\section*{Scalar and tensor polarisability of a level of angular momentum $J$}

A weak static electric field shifts the $2J+1$ sublevels of an atomic level by amounts quadratic in the field. We show that two numbers, the scalar polarisability $\alpha_0$ and the tensor polarisability $\alpha_2$, fix all these shifts, and we express both as sums over reduced dipole matrix elements.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item[(P1)] The nucleus is fixed at the origin and has no spin. The field-free electronic Hamiltonian $H_0$ commutes with the total angular momentum $\mathbf J$, measured in units of $\hbar$, and with parity. No coupling scheme is assumed.
\item[(P2)] The level under study has energy $E$, angular momentum $J$ and definite parity, and is separated from the rest of the spectrum. Its states $|JM\rangle$, $M=-J,\dots,J$, span the eigenspace of $H_0$ at $E$.
\item[(P3)] The electric field $\mathbf F$ is static and uniform. The $z$ axis is taken along it.
\item[(P4)] The field is weak. Its coupling of the level to any other level, direct or through one intermediate level, is small compared with the energy distance between the two. Energies are kept through order $F^2$.
\end{itemize}

The other levels carry an index $k$. Level $k$ has states $|kJ'M'\rangle$ and energy $E_k$, and we write $\Delta_k=E_k-E$. Inside a sum over $k$, $J'$ is the angular momentum of level $k$; the sum includes an integral over the continuum.

In SI units, with $e>0$ the elementary charge, the dipole operator and the perturbation are
\begin{equation}
\mathbf D=-e\sum_i\mathbf r_i ,\qquad V=-\mathbf D\cdot\mathbf F=-FD_z .
\label{eq:V}
\end{equation}
The spherical components are $D_0=D_z$ and $D_{\pm1}=\mp(D_x\pm iD_y)/\sqrt2$. Phases follow Condon and Shortley. Reduced matrix elements are defined by the Wigner--Eckart theorem, valid for any irreducible tensor operator $T^K_Q$, in the form
\begin{equation}
\langle J_1M_1|T^K_Q|J_2M_2\rangle=(-1)^{J_1-M_1}
\begin{pmatrix}J_1&K&J_2\\-M_1&Q&M_2\end{pmatrix}
\langle J_1\|T^K\|J_2\rangle .
\label{eq:WE}
\end{equation}
Round brackets are $3j$ symbols and curly brackets will be $6j$ symbols. The squares of a $3j$ symbol, summed over all three lower entries, add up to 1. The line strength is therefore
\begin{equation}
S_k\equiv|\langle J\|D\|kJ'\rangle|^2=\sum_{M,q,M'}|\langle JM|D_q|kJ'M'\rangle|^2 .
\label{eq:S}
\end{equation}
Since $\mathbf D$ is an odd vector operator, $S_k$ vanishes unless level $k$ has the opposite parity and $|J-1|\le J'\le J+1$.

We also need the reduced element in reverse order. Hermiticity of $D_0$ gives $\langle kJ'M|D_0|JM\rangle=\langle JM|D_0|kJ'M\rangle^*$. Apply \eqref{eq:WE} to both sides. The two $3j$ symbols differ by an exchange of the outer columns and a reversal of the lower signs. Each operation gives a factor $(-1)^{J+J'+1}$, and $J+J'$ is an integer, so the symbols are equal. The phases that remain give
\begin{equation}
\langle kJ'\|D\|J\rangle=(-1)^{J'-J}\langle J\|D\|kJ'\rangle^* .
\label{eq:herm}
\end{equation}

\subsection*{2. The second-order shift}

The level is degenerate, so the zeroth-order states have to be found together with the shifts. Introduce the projector on the level and the reduced resolvent,
\begin{equation}
P=\sum_M|JM\rangle\langle JM| ,\qquad
G=\sum_k\sum_{M'}\frac{|kJ'M'\rangle\langle kJ'M'|}{\Delta_k} .
\label{eq:G}
\end{equation}
They obey $P(H_0-E)=0$ and $G(H_0-E)=1-P$. Expand an eigenstate of $H_0+V$ in powers of $F$ as $\psi_0+\psi_1+\psi_2+\dots$, with $P\psi_0=\psi_0$ and $P\psi_1=P\psi_2=0$. Expand its energy as $E+\varepsilon_1+\varepsilon_2+\dots$. The first two orders of the Schr\"odinger equation are
\begin{align}
(H_0-E)\psi_1+V\psi_0&=\varepsilon_1\psi_0 ,\label{eq:o1}\\
(H_0-E)\psi_2+V\psi_1&=\varepsilon_1\psi_1+\varepsilon_2\psi_0 .\label{eq:o2}
\end{align}

Apply $P$ to \eqref{eq:o1}: $PVP\psi_0=\varepsilon_1\psi_0$. All states of the level have the same parity and $V$ is odd, so $PVP=0$. Hence $\varepsilon_1=0$: there is no linear shift.

Apply $G$ to \eqref{eq:o1}: $\psi_1=-GV\psi_0=FGD_z\psi_0$. Insert this in \eqref{eq:o2} and apply $P$:
\begin{equation}
H_{\rm eff}\psi_0=\varepsilon_2\psi_0 ,\qquad H_{\rm eff}=-F^2\,PD_zGD_zP .
\label{eq:Heff}
\end{equation}
Both $D_z$ and $G$ commute with $J_z$. So $H_{\rm eff}$ is diagonal in $M$, and the states $|JM\rangle$ are correct zeroth-order states. Their shifts define the polarisability $\alpha(M)$ of a sublevel:
\begin{equation}
\Delta E_M=-\tfrac12\alpha(M)F^2 ,\qquad
\alpha(M)=2\langle JM|D_zGD_z|JM\rangle .
\label{eq:alphaM}
\end{equation}
The same coefficient gives the induced dipole moment to first order, since $\langle D_z\rangle=2\,\mathrm{Re}\langle\psi_0|D_z|\psi_1\rangle=\alpha(M)F$.

Insert \eqref{eq:G} in \eqref{eq:alphaM} and use \eqref{eq:WE}. The operator $D_z$ conserves $M$, so
\begin{equation}
\alpha(M)=2\sum_k w_{J'}(M)\,\frac{S_k}{\Delta_k} ,\qquad
w_{J'}(M)=\begin{pmatrix}J&1&J'\\-M&0&M\end{pmatrix}^{2} .
\label{eq:direct}
\end{equation}
Here the dependence on $M$ sits inside the sum over levels. The next steps take it outside.

\subsection*{3. Separation into irreducible tensors}

For each $k$ the sum over $M'$ in \eqref{eq:G} is the projector on a complete multiplet, which is invariant under rotations. Thus $G$ is a scalar, and the nine operators $D_qGD_{q'}$ transform like products of the components of two vectors. Clebsch--Gordan coefficients couple them into irreducible tensors of rank $K=0,1,2$:
\begin{equation}
T^K_Q=\sum_{q,q'}\langle 1q\,1q'|KQ\rangle\,D_qGD_{q'} .
\label{eq:T}
\end{equation}
The coefficients form an orthogonal matrix, so the relation can be inverted. For $q=q'=0$ it reads $D_0GD_0=\sum_K\langle 10\,10|K0\rangle T^K_0$. The three coefficients are $-1/\sqrt3$, $0$ and $\sqrt{2/3}$ for $K=0,1,2$. Therefore
\begin{equation}
D_zGD_z=-\frac1{\sqrt3}\,T^0_0+\sqrt{\frac23}\,T^2_0 .
\label{eq:split}
\end{equation}
Rank 1 is absent. By \eqref{eq:WE}, each of the two remaining terms is fixed within the level by one reduced matrix element. This is why two numbers describe all the sublevels.

\subsection*{4. The reduced matrix elements}

Take the diagonal element of \eqref{eq:T} with $Q=0$. Then $q'=-q$, and the intermediate state has $M'=M-q$:
\begin{multline}
\langle JM|T^K_0|JM\rangle=\sum_k\frac1{\Delta_k}\sum_q\langle 1q\,1\,{-q}|K0\rangle\\
\times\langle JM|D_q|kJ',M-q\rangle\langle kJ',M-q|D_{-q}|JM\rangle .
\label{eq:Tdiag}
\end{multline}
Make three substitutions. First, write the coupling coefficient as a $3j$ symbol,
\begin{equation}
\langle 1q\,1\,{-q}|K0\rangle=\sqrt{2K+1}\begin{pmatrix}1&1&K\\q&-q&0\end{pmatrix}.
\label{eq:CG}
\end{equation}
Second, apply \eqref{eq:WE} to the two dipole elements; this brings the phases $(-1)^{J-M}$ and $(-1)^{J'-M+q}$. Third, use \eqref{eq:herm} to replace the product of the two reduced elements by $(-1)^{J'-J}S_k$. The outcome is
\begin{equation}
\langle JM|T^K_0|JM\rangle=\sqrt{2K+1}\,(-1)^{J-M}\sum_k(-1)^{J'-J}\frac{S_k}{\Delta_k}\,Z_K ,
\label{eq:TZ}
\end{equation}
with the purely angular sum
\begin{multline}
Z_K=\sum_q(-1)^{J'-M+q}\begin{pmatrix}1&1&K\\q&-q&0\end{pmatrix}\\
\times\begin{pmatrix}J&1&J'\\-M&q&M-q\end{pmatrix}
\begin{pmatrix}J'&1&J\\q-M&-q&M\end{pmatrix}.
\label{eq:Z}
\end{multline}
Racah's recoupling identity contracts such a closed chain of three $3j$ symbols into one $3j$ symbol times a $6j$ symbol. For integer or half-integer $J$,
\begin{equation}
Z_K=(-1)^{K+2J}\begin{Bmatrix}J&1&J'\\1&J&K\end{Bmatrix}
\begin{pmatrix}J&K&J\\-M&0&M\end{pmatrix}.
\label{eq:Racah}
\end{equation}
With this, \eqref{eq:TZ} has the form \eqref{eq:WE}. The phases under the sum combine as $(-1)^{J'-J}(-1)^{K+2J}=(-1)^{K+J+J'}$, and we read off
\begin{equation}
\langle J\|T^K\|J\rangle=\sqrt{2K+1}\sum_k(-1)^{K+J+J'}
\begin{Bmatrix}J&1&J'\\1&J&K\end{Bmatrix}\frac{S_k}{\Delta_k} .
\label{eq:red}
\end{equation}

\subsection*{5. The scalar part}

For $K=0$ the symbols have the standard values
\begin{equation}
\begin{Bmatrix}J&1&J'\\1&J&0\end{Bmatrix}=\frac{(-1)^{J+J'+1}}{\sqrt{3(2J+1)}} ,\qquad
\begin{pmatrix}J&0&J\\-M&0&M\end{pmatrix}=\frac{(-1)^{J-M}}{\sqrt{2J+1}} .
\label{eq:K0}
\end{equation}
In \eqref{eq:red} the phases multiply to $-1$ for every $J'$. Equation \eqref{eq:WE} then gives
\begin{equation}
\langle JM|T^0_0|JM\rangle=-\frac1{\sqrt3\,(2J+1)}\sum_k\frac{S_k}{\Delta_k} ,
\label{eq:T0}
\end{equation}
independent of $M$. Multiply by $-1/\sqrt3$ from \eqref{eq:split} and by 2 from \eqref{eq:alphaM}. The rank-0 part of $\alpha(M)$ is the scalar polarisability
\begin{equation}
\alpha_0=\frac{2}{3(2J+1)}\sum_k\frac{|\langle J\|D\|kJ'\rangle|^2}{E_k-E} .
\label{eq:a0}
\end{equation}

\subsection*{6. The tensor part}

For $K=2$ the triangle condition on $(J,2,J)$ requires $J\ge1$. Levels with $J=0$ or $J=\tfrac12$ thus have no rank-2 part, and all their sublevels shift by $-\tfrac12\alpha_0F^2$. From here on let $J\ge1$. The $3j$ symbol has the standard form
\begin{equation}
(-1)^{J-M}\begin{pmatrix}J&2&J\\-M&0&M\end{pmatrix}=\frac{3M^2-J(J+1)}{\sqrt N} ,
\label{eq:K2}
\end{equation}
where $N=J(J+1)(2J-1)(2J+1)(2J+3)$. Collect the factor 2 from \eqref{eq:alphaM}, $\sqrt{2/3}$ from \eqref{eq:split} and $\sqrt5$ from \eqref{eq:red}:
\begin{equation}
\alpha(M)-\alpha_0=2\sqrt{\frac{10}{3}}\;\frac{3M^2-J(J+1)}{\sqrt N}
\sum_k(-1)^{J+J'}\begin{Bmatrix}J&1&J'\\1&J&2\end{Bmatrix}\frac{S_k}{\Delta_k} .
\label{eq:rank2}
\end{equation}
By convention $\alpha_2$ is the value of this expression in the stretched state $M=J$. There $3M^2-J(J+1)=J(2J-1)$, so $\alpha(M)=\alpha_0+\alpha_2f(M)$ with
\begin{equation}
f(M)=\frac{3M^2-J(J+1)}{J(2J-1)} ,\qquad f(\pm J)=1 .
\label{eq:f}
\end{equation}
At $M=J$ the factor in front of the sum in \eqref{eq:rank2} is
\begin{equation}
2\sqrt{\frac{10}{3}}\,\frac{J(2J-1)}{\sqrt N}
=\left[\frac{40\,J(2J-1)}{3(J+1)(2J+1)(2J+3)}\right]^{1/2}\equiv4C .
\label{eq:pref}
\end{equation}

\paragraph{Result.} Under (P1)--(P4), and for $J\ge1$,
\begin{equation}
\Delta E_M=-\frac{F^2}{2}\left[\alpha_0+\alpha_2\,\frac{3M^2-J(J+1)}{J(2J-1)}\right],
\label{eq:result}
\end{equation}
with $\alpha_0$ from \eqref{eq:a0} and
\begin{equation}
\alpha_2=4C\sum_k(-1)^{J+J'}\begin{Bmatrix}J&1&J'\\1&J&2\end{Bmatrix}
\frac{|\langle J\|D\|kJ'\rangle|^2}{E_k-E} ,
\label{eq:a2}
\end{equation}
\begin{equation}
C=\left[\frac{5J(2J-1)}{6(J+1)(2J+1)(2J+3)}\right]^{1/2} .
\label{eq:C}
\end{equation}

\subsection*{7. Closed form and a check}

With $X=J(J+1)+2-J'(J'+1)$, the standard formula for a $6j$ symbol with one entry equal to 2 gives
\begin{equation}
\begin{Bmatrix}J&1&J'\\1&J&2\end{Bmatrix}
=(-1)^{J+J'+1}\,\frac{3X(X-1)-8J(J+1)}{\sqrt{120\,N}} .
\label{eq:sixj}
\end{equation}
Divide the term of level $k$ in \eqref{eq:a2} by its term in \eqref{eq:a0}. The factor $S_k/\Delta_k$ cancels. By \eqref{eq:pref}, $4C/\sqrt{120N}=J(2J-1)/(3N)$, and the ratio becomes
\begin{equation}
r_{J'}=-\frac{3X(X-1)-8J(J+1)}{2(J+1)(2J+3)} .
\label{eq:r}
\end{equation}
For $J'=J-1$, $J$, $J+1$ we have $X=2J+2$, $2$, $-2J$. The numerator factorises as $2(J+1)(2J+3)$, $-2(2J-1)(2J+3)$ and $2J(2J-1)$ in turn. Hence
\begin{equation}
r_{J-1}=-1 ,\qquad r_J=\frac{2J-1}{J+1} ,\qquad r_{J+1}=-\frac{J(2J-1)}{(J+1)(2J+3)} .
\label{eq:r3}
\end{equation}
Let $A_{J'}$ be the part of \eqref{eq:a0} that comes from all levels with a given $J'$. Then
\begin{equation}
\alpha_0=\sum_{J'}A_{J'} ,\qquad \alpha_2=\sum_{J'}r_{J'}A_{J'} .
\label{eq:A}
\end{equation}

The direct sum \eqref{eq:direct} uses no recoupling, so it checks the phases and factors. It agrees with \eqref{eq:result} and \eqref{eq:A} term by term if
\begin{equation}
w_{J'}(M)=\frac{1+r_{J'}f(M)}{3(2J+1)} .
\label{eq:check}
\end{equation}
Insert \eqref{eq:f} and \eqref{eq:r3} on the right and put each case over a common denominator:
\begin{align}
w_{J-1}(M)&=\frac{J^2-M^2}{J(2J-1)(2J+1)} ,\label{eq:wm}\\
w_{J}(M)&=\frac{M^2}{J(J+1)(2J+1)} ,\label{eq:w0}\\
w_{J+1}(M)&=\frac{(J+1)^2-M^2}{(J+1)(2J+1)(2J+3)} .\label{eq:wp}
\end{align}
These are the standard squares of the $3j$ symbols in \eqref{eq:direct}. The value $r_{J-1}=-1$ also follows without algebra. A level with $J'=J-1$ has no state with $M'=J$, so it cannot shift the stretched state, and its contributions to $\alpha_0+\alpha_2$ must cancel.

\subsection*{8. Consequences}

\paragraph{Centre of gravity.} Since $\sum_MM^2=\tfrac13J(J+1)(2J+1)$, we have $\sum_Mf(M)=0$. So $\alpha_0$ is the mean of $\alpha(M)$ over the sublevels. The tensor term splits the level and leaves its centre of gravity where the scalar term puts it.

\paragraph{Pattern.} The shift is even in $M$. The level splits into $J+1$ components for integer $J$, and into $J+\tfrac12$ for half-integer $J$, provided $\alpha_2\ne0$. From $M^2-(M-1)^2=2M-1$, neighbours are separated by
\begin{equation}
\Delta E_M-\Delta E_{M-1}=-\frac{3(2M-1)}{2J(2J-1)}\,\alpha_2F^2 .
\label{eq:gap}
\end{equation}
For $\alpha_2>0$ the pair $M=\pm J$ lies lowest.

\paragraph{Bounds for a ground level.} If $E$ is the lowest energy, every $\Delta_k$ is positive and every $A_{J'}\ge0$. By \eqref{eq:A}, $\alpha_2/\alpha_0$ is then a weighted mean of the three $r_{J'}$. For $J\ge1$ they are ordered as $r_{J-1}<r_{J+1}<0<r_J$, so
\begin{equation}
-1\le\frac{\alpha_2}{\alpha_0}\le\frac{2J-1}{J+1} .
\label{eq:bounds}
\end{equation}

\paragraph{Cancellation.} From \eqref{eq:r3},
\begin{equation}
\sum_{J'}(2J'+1)\,r_{J'}=\frac{2J-1}{J+1}\,\bigl[-(J+1)+(2J+1)-J\bigr]=0 .
\label{eq:cancel}
\end{equation}
Thus $\alpha_2$ vanishes if the $A_{J'}$ are proportional to the statistical weights $2J'+1$. A nonzero $\alpha_2$ measures a departure from that proportion.

\paragraph{Any field direction.} In \eqref{eq:result}, $M$ is the eigenvalue of the component of $\mathbf J$ along the field. For a field along the unit vector $\mathbf n$, rotational invariance of $H_0$ therefore gives, within the level,
\begin{equation}
H_{\rm eff}=-\frac{F^2}{2}\left[\alpha_0+\alpha_2\,\frac{3(\mathbf J\cdot\mathbf n)^2-J(J+1)}{J(2J-1)}\right].
\label{eq:op}
\end{equation}

\paragraph{Combined fields.} Now let $z$ point along an added magnetic field $B$, at an angle $\theta$ to $\mathbf n$. Represent this field by the linear Zeeman term $g\mu_BBJ_z$, where $g$ is the $g$ factor of the level and $\mu_B$ the Bohr magneton. Assume $|\alpha_2|F^2\ll|g|\mu_BB\ll|\Delta_k|$. The Zeeman term then selects the states $|JM\rangle$, and \eqref{eq:op} enters to first order, through its diagonal elements.

Products of two different Cartesian components of $\mathbf J$ have no diagonal elements once symmetrised. Also $\langle J_x^2\rangle=\langle J_y^2\rangle=\tfrac12[J(J+1)-M^2]$. Hence
\begin{equation}
\langle(\mathbf J\cdot\mathbf n)^2\rangle=M^2\cos^2\theta+\tfrac12\bigl[J(J+1)-M^2\bigr]\sin^2\theta ,
\label{eq:Jn}
\end{equation}
and the shift becomes
\begin{equation}
\Delta E_M=g\mu_BBM-\frac{F^2}{2}\left[\alpha_0+\alpha_2f(M)\,\frac{3\cos^2\theta-1}{2}\right].
\label{eq:theta}
\end{equation}
In this order the tensor term vanishes for every $M$ at $\cos^2\theta=\tfrac13$.

\subsection*{9. Illustration: a model of the $J=8$ ground level of dysprosium}

Take $J=8$, a spinless nucleus and no magnetic field. The levels that contribute have $J'=7,8,9$. Equations \eqref{eq:f}, \eqref{eq:r3} and \eqref{eq:A} give
\begin{equation}
f(M)=\frac{M^2-24}{40} ,\qquad
\alpha_2=-A_7+\frac53A_8-\frac{40}{57}A_9 .
\label{eq:J8}
\end{equation}
The prefactor in \eqref{eq:a0} is $2/51$, and \eqref{eq:C} gives $C=0.185$. The 17 sublevels form nine components, and \eqref{eq:bounds} confines $\alpha_2/\alpha_0$ to the range from $-1$ to $5/3$. So far no property of the excited levels has entered.

For the excited spectrum we use a model with three levels of parity opposite to the ground level, one for each $J'$. Their energies $\Delta_k$ and strengths $S_k$, listed below, are assumed round values. The polarisabilities and shifts that follow belong to this model and are not data for dysprosium. Polarisabilities are given in atomic units (a.u.) of $e^2a_0^2/E_h$, with $a_0$ the Bohr radius and $E_h$ the Hartree energy.

\begin{center}
\begin{tabular}{cccccc}
\hline
$J'$ & $\Delta_k$ (eV) & $S_k$ ($e^2a_0^2$) & $6j$ symbol in \eqref{eq:a2} & $A_{J'}$ (a.u.) & $r_{J'}A_{J'}$ (a.u.)\\
\hline
7 & $3.1$ & $120$ & $0.0529$ & $41.31$ & $-41.31$\\
8 & $3.0$ & $150$ & $0.0881$ & $53.36$ & $88.93$\\
9 & $2.9$ & $150$ & $0.0371$ & $55.20$ & $-38.73$\\
\hline
\end{tabular}
\end{center}

Equations \eqref{eq:a0} and \eqref{eq:a2}, or the sums of the last two columns, give
\begin{equation}
\alpha_0=149.9\ \text{a.u.},\qquad
\alpha_2=8.88\ \text{a.u.},\qquad
\alpha_2/\alpha_0=0.0593.
\label{eq:numbers}
\end{equation}
The tensor polarisability is smaller in magnitude than each of its three terms. This is the cancellation \eqref{eq:cancel} at work: the shares $A_{J'}/\alpha_0$ are $0.276$, $0.356$ and $0.368$, against the statistical shares $0.294$, $0.333$ and $0.373$ that would make $\alpha_2$ zero.

Compared with the three terms $r_{J'}A_{J'}f(M)$ that make it up, the tensor part $\alpha(M)-\alpha_0=\alpha_2f(M)$ of the model varies little from one sublevel to the next. The figure draws the terms and their sum as continuous functions of $M$ for the assumed $\Delta_k$ and $S_k$, with points at the integer values that belong to the sublevels. The parabola of $J'=8$ opens upward and those of $J'=7$ and $9$ open downward, so that at $M=\pm8$ only $8.88$ a.u. remain of the $88.93$ a.u. contributed by $J'=8$.

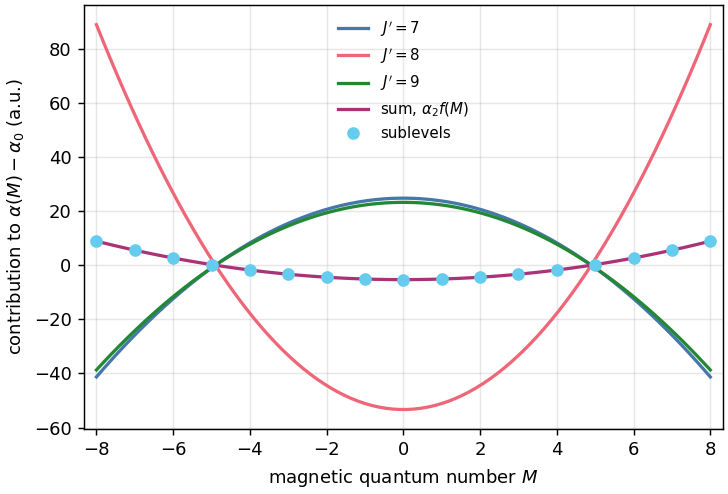

Apply a field $F=100$ kV/cm. With $h$ the Planck constant, \eqref{eq:result} gives the following shifts for even $M$.

\begin{center}
\begin{tabular}{cccc}
\hline
$|M|$ & $f(M)$ & $\alpha(M)$ (a.u.) & $\Delta E_M/h$ (MHz)\\
\hline
0 & $-3/5$ & $144.5$ & $-179.8$\\
2 & $-1/2$ & $145.4$ & $-180.9$\\
4 & $-1/5$ & $148.1$ & $-184.2$\\
6 & $3/10$ & $152.5$ & $-189.8$\\
8 & $1$ & $158.7$ & $-197.5$\\
\hline
\end{tabular}
\end{center}

Within the model, the error of stopping at order $F^2$ can be bounded. For fixed $M$, the state $|JM\rangle$ couples to at most three excited states, with matrix elements $v_k$ given by $|v_k|^2=F^2S_kw_{J'}(M)$. These states share one parity, so $V$ does not couple them to each other. Eliminating their amplitudes from the eigenvalue problem gives, for the shift $\varepsilon$ to all orders in $F$,
\begin{equation}
\varepsilon=-\sum_k\frac{|v_k|^2}{\Delta_k-\varepsilon} .
\label{eq:all}
\end{equation}
The lowest root is negative. Each denominator then exceeds $\Delta_k$, so $|\varepsilon|<|\Delta E_M|$. Each denominator is in turn less than $\Delta_k(1+|\Delta E_M|/\Delta_{\min})$, where $\Delta_{\min}$ is the smallest $\Delta_k$. Together these inequalities give
\begin{equation}
0<1-\frac{\varepsilon}{\Delta E_M}<\frac{|\Delta E_M|}{\Delta_{\min}} .
\label{eq:err}
\end{equation}
The right side is largest at $|M|=8$, where it is $0.28$ parts per million.

To this accuracy the centre of gravity of the model level moves by $-\alpha_0F^2/(2h)=-186.4$ MHz. Since $\alpha_2>0$, the pair $M=\pm8$ lies lowest and $M=0$ highest. By \eqref{eq:gap} the intervals grow as $1:3:5:\dots:15$, starting from $\alpha_2F^2/(80h)=0.276$ MHz between $M=0$ and $|M|=1$. They add up to a total splitting of $4\alpha_2F^2/(5h)=17.7$ MHz.